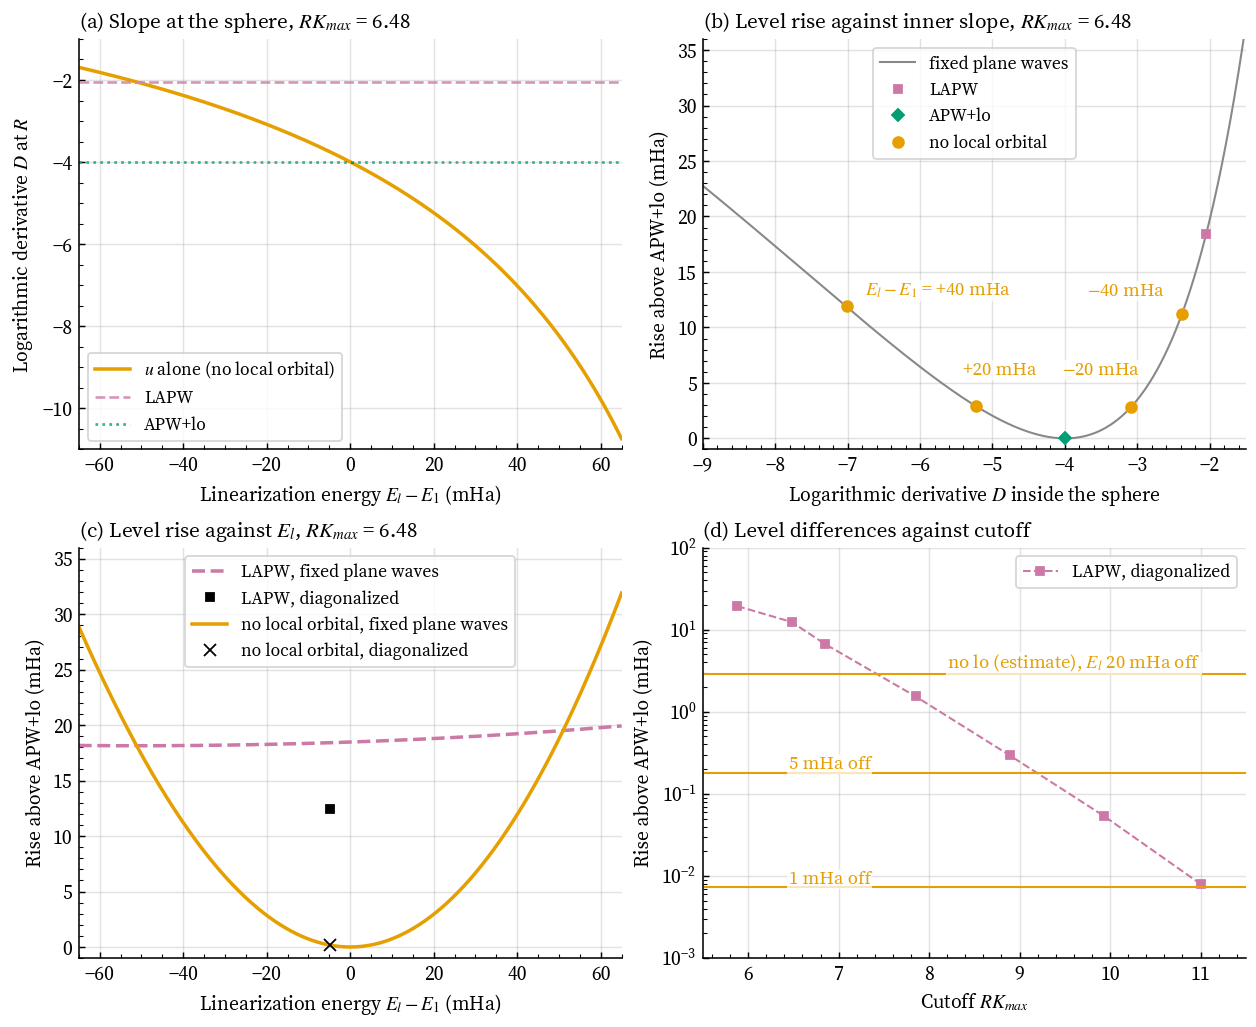

**Exercise.** A d level is computed for a model crystal with one fixed spherical well per cell. Inside a sphere of radius $R$, each plane wave continues as radial functions. LAPW combines $u$, solved at a chosen energy $E_l$, with its energy derivative $\dot u$ to match value and slope. APW+lo matches value only, using $u$, and adds an independent function, the local orbital, which contains $\dot u$. Its level, $E_1$, lies lower.

Two explanations compete:

- **A:** the local orbital supplies the gain.
- **B:** releasing the slope supplies it.

You may run one further basis: value matching, no local orbital. Choose $E_l-E_1=-50$ or $-5$ mHa, and cutoff $RK_{max}=6.48$ or $11$. Which pair separates A from B, what is the verdict, and how would changing either choice spoil the test?

**Solution.** Under A, removing the local orbital should push the level up to about the LAPW value. Under B, it should stay near zero on the scale of panel (c).

Choose $-5$ mHa and 6.48. In (c), the black square lies near 12.5 mHa and the cross near 0.2 mHa. Releasing the slope alone therefore recovers $(12.5-0.2)/12.5\approx98\%$ of the gain. B wins here.

*Offset $-50$ mHa.* The orange and pink curves in (c) nearly meet, so the outcome would look like A. Panel (a) shows why: at this energy, $u$ alone has almost the same logarithmic derivative as LAPW imposes. Both bases carry the same slope error. These curves hold the plane-wave coefficients fixed, so full diagonalization could shift the meeting point.

*Cutoff 11.* In (d), follow the "5 mHa off" line to the right edge. It ends roughly twenty times above the last LAPW point, so the basis without a local orbital now does worse than LAPW. The line is an estimate made at 6.48 and carried across, but the contrast is large. More plane waves repair LAPW's slope mismatch, and its $\dot u$ corrects for the misplaced $E_l$. Without $\dot u$, that energy error remains.

The decisive run thus needs a coarse cutoff and a well-placed $E_l$.